# Resist outgassing overdose: comments on "$KP$ is small"

A dose controller that does not correct for gas stops a resist-covered implant late. For a programmed dose $D_p$, the excess dose is, to leading order,

$$\Delta D_1=\frac{K\,kT\,R\,Y_0D_0}{S}\left[1-e^{-D_p/D_0}\right].$$

Here $R$ is the rate at which implanted particles arrive at the resist (number per time, averaged over a scan), $S$ is the volumetric pumping speed, $T$ is the gas temperature and $k$ is Boltzmann's constant. After a delivered areal dose $D$, each particle releases $Y_0e^{-D/D_0}$ gas molecules. The outgassing pressure $P$ reduces the cup current by the factor $e^{-KP}$.

**Beside "uncorrected cup current": what is lost is charge, not dose.** The premises are that $R$ is constant, that every ion neutralised by the gas still lands in the scanned area, and that it releases as much gas there as an ion does. The whole scanned area $A$ is resist and is dosed uniformly. The cup is calibrated without outgassing. The delivered dose $D$ and the counted dose $D_c$ then obey

$$\frac{dD}{dt}=\frac{R}{A},\qquad \frac{dD_c}{dt}=\frac{R}{A}\,e^{-KP}.$$

The controller stops at $D_c=D_p$, so the excess is $\Delta D=D-D_p$ at that moment.

**Beside "quasi-steady pumping": this premise stays.** Gas release balances removal at each instant. By the ideal gas law, $SP=kT\,R\,Y_0e^{-D/D_0}$. Define the initial cup-loss exponent

$$a=\frac{K\,kT\,R\,Y_0}{S}.$$

Then $KP=a\,e^{-D/D_0}$. Dividing the two dose rates removes both time and area:

$$\frac{dD_c}{dD}=\exp\!\left(-a\,e^{-D/D_0}\right).$$

**Beside "$KP$ is small": the assumption enters twice.** With $x=D/D_0$ and $s=D_p/D_0$, the stopping condition is

$$s=\int_0^x \exp\!\left(-a\,e^{-u}\right)du .$$

The leading result replaces the exponential by $1-a\,e^{-u}$, which gives $s=x-a(1-e^{-x})$. It then replaces $x$ by $s$ inside the bracket. The first replacement straightens the cup response. The second ignores the gas released while the excess dose itself is being delivered. Both errors are of order $a^2$, so a consistent correction needs both.

**First missing piece: the curved cup response.** The next term of the exponential is $\tfrac12a^2e^{-2u}$. Its integral gives

$$s=x-a(1-e^{-x})+\frac{a^2}{4}(1-e^{-2x})+O(a^3).$$

At a given delivered dose, this term lowers the excess, because $1-e^{-KP}$ is less than $KP$ for positive $KP$.

**Second missing piece: the overrun.** Write $x=s+a\,x_1+a^2x_2+O(a^3)$. The terms of order $a$ give $x_1=1-e^{-s}$. Since the derivative of $1-e^{-x}$ is $e^{-x}$, the terms of order $a^2$ give

$$x_2=\underbrace{e^{-s}(1-e^{-s})}_{\text{overrun}}-\underbrace{\tfrac14(1-e^{-2s})}_{\text{curvature}} .$$

The overrun term is positive: to this order, the extra dose $aD_0(1-e^{-s})$ is itself undercounted by the fraction $a\,e^{-s}$. Factoring out $1-e^{-s}$ gives the first correction to the excess:

$$\boxed{\Delta D_2=\frac{a^2D_0}{4}\left(1-e^{-D_p/D_0}\right)\left(3e^{-D_p/D_0}-1\right)}$$

**Beside the dose in the bracket: programmed or delivered?** At leading order, either dose may stand there. At second order the choice matters. If the bracket contains the delivered dose, the correction is the curvature term alone, $-\tfrac14a^2D_0(1-e^{-2D/D_0})$, which is negative. If it contains the programmed dose, the boxed expression applies, and its sign depends on the dose.

**Beside the sign: it changes at $D_p=D_0\ln3$.** Dividing the correction by the leading term gives

$$\frac{\Delta D_2}{\Delta D_1}=\frac a4\left(3e^{-D_p/D_0}-1\right).$$

Below $D_0\ln3$ the overrun wins, and the leading formula is too low at this order. Above it the curvature wins, and the leading formula is too high. For positive $D_p$ the ratio lies between $-a/4$ and $a/2$.

The short-implant end has an independent check. When $D_p/D_0$ tends to zero, the yield stays at $Y_0$ and the cup loses a constant fraction. The delivered dose is then $D_pe^a$, and the excess is $D_p(a+\tfrac12a^2+\dots)$. The ratio of the second term to the first is $a/2$, as the formula requires.

**Beside "pumping speed": an Sb⁺ buried-layer implant with a weakened cryopump.** Consider a model implant with a programmed dose of 2 × 10¹⁵ cm⁻² and a gas temperature of 300 K. The beam of singly charged ions would carry 2 mA without outgassing, so $R$ is this current divided by the elementary charge. The cryopump speed has dropped from 3 to 1 m³/s.

The resist and beam-path parameters are assumed: $Y_0=$ 30 molecules per ion, $D_0=$ 10¹⁵ cm⁻² and $K=$ 100 Pa⁻¹. The initial outgassing pressure at reduced speed is 0.00155 Pa.

The last row of the table does not use the expansion. With $v=a\,e^{-u}$, the stopping condition becomes

$$s=E_1(a\,e^{-x})-E_1(a),\qquad E_1(z)=\int_z^\infty\frac{e^{-v}}{v}\,dv,$$

and its root $x$ gives the excess $D_0(x-s)$.

| Quantity | Original speed | Reduced speed |
|---|---:|---:|
| $a$ | 0.0517 | 0.155 |
| $\Delta D_1$ (cm⁻²) | 4.47 × 10¹³ | 1.34 × 10¹⁴ |
| $\Delta D_2$ (cm⁻²) | −3.43 × 10¹¹ | −3.09 × 10¹² |
| $\Delta D_1+\Delta D_2$ (cm⁻²) | 4.44 × 10¹³ | 1.31 × 10¹⁴ |
| Excess from the root (cm⁻²) | 4.44 × 10¹³ | 1.31 × 10¹⁴ |

At reduced speed the correction is −2.30% of the leading excess, or −0.154% of the programmed dose. The leading excess itself is 6.71% of the programmed dose. The correction is negative because the programmed dose exceeds $D_0\ln3$, which is 1.10 × 10¹⁵ cm⁻² in this model.

**Beside the pump-speed scaling: the correction grows faster than the result.** At fixed $K$, $R$, $T$, resist parameters and programmed dose, $\Delta D_1$ varies as $1/S$ and $\Delta D_2$ as $1/S^2$. Their ratio therefore varies as $1/S$. The lost pumping speed multiplies the leading excess by 3, and the correction by 9.

**Beside a shorter implant: the same pump, the opposite sign.** Lower the programmed dose to 5 × 10¹⁴ cm⁻² and keep everything else at the reduced-speed values. The correction becomes positive, at 3.18% of the leading excess. The leading formula now underestimates the overdose: it gives 6.10 × 10¹³ cm⁻², while the root gives 6.29 × 10¹³ cm⁻².

The plot below shows how far the excess departs from $\Delta D_1$ as the programmed dose varies, at pumping speeds of 1 and 3 m³/s, with the gas temperature, beam current, $K$, $Y_0$ and $D_0$ held at the values above. The departure changes from positive to negative near $D_0\ln3$, and it is smaller at the original speed. At reduced speed, the first correction follows the root closely over the whole range.

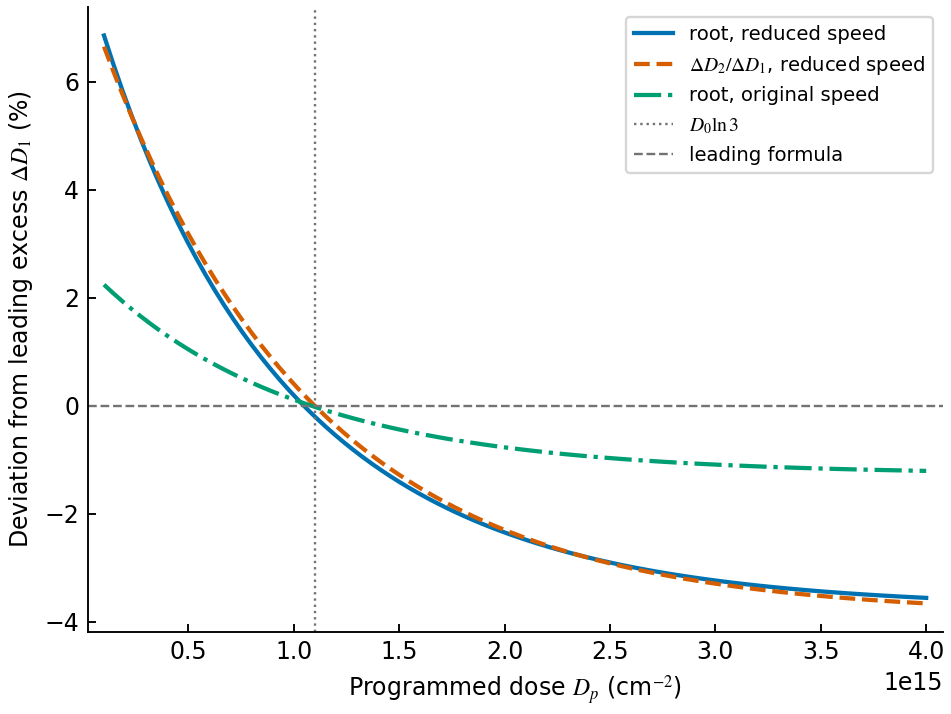

